# Choosing a double counting for high-spin Fe³⁺

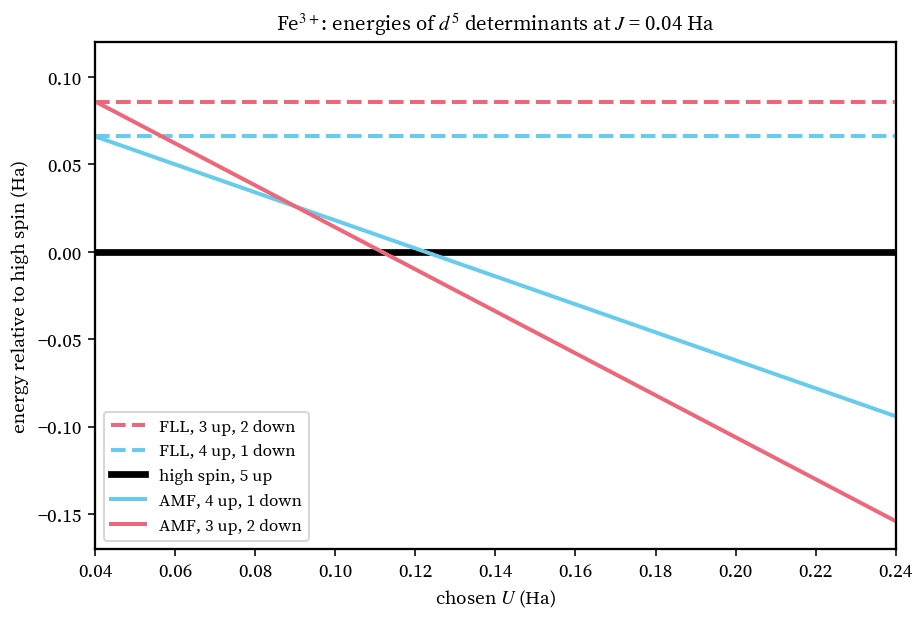

LSDA+U adds an explicit d-shell interaction, with Coulomb parameter $U$ and exchange parameter $J$, to a spin-density functional. It then subtracts a "double counting", the part the functional is presumed to contain already. The figure tests two such subtractions on a free Fe³⁺ ion, whose true ground state has all five d spins parallel.

## Slopes count pairs

Five electrons form 10 pairs, so each determinant's interaction contains $10U$. The fully localized limit (FLL) subtracts $10U$ from all of them, and the dashed lines are flat. Around mean field (AMF) spreads each spin's electrons evenly over the five orbitals before counting, and subtracts $U$ times

$$N_\uparrow N_\downarrow+\tfrac25\left(N_\uparrow^2+N_\downarrow^2\right),$$

where $N_\uparrow$ and $N_\downarrow$ are the numbers of up and down electrons. This gives 10 for (5,0), 10.8 for (4,1) and 11.2 for (3,2). The excess over 10 is the downward slope of each solid coloured line. AMF thus rewards partly filled spin channels, and the reward grows with $U$.

## Setting $U$

Suppose high spin must lie at least 0.04 Ha below both competitors. Under AMF, follow the height 0.04 from the left axis: the blue solid line meets it first, near $U=0.07$ Ha, and sets the limit. If high spin need only remain lowest, follow the black line instead. The other competitor now arrives first, and its crossing is the ceiling on $U$. One spin flip limits a generous margin; two limit bare stability.

Both limits are optimistic. The competitors are single determinants with frozen radial functions, so relaxing them can only lower their energies and move the crossings to smaller $U$.

For a calculation that calls for $U=0.20$ Ha at this $J$, choose FLL: its dashed lines keep their distance above black, while both AMF competitors have sunk below it. Lowering $U$ merely to rescue AMF would let the subtraction, rather than the ion's physics, choose the parameter.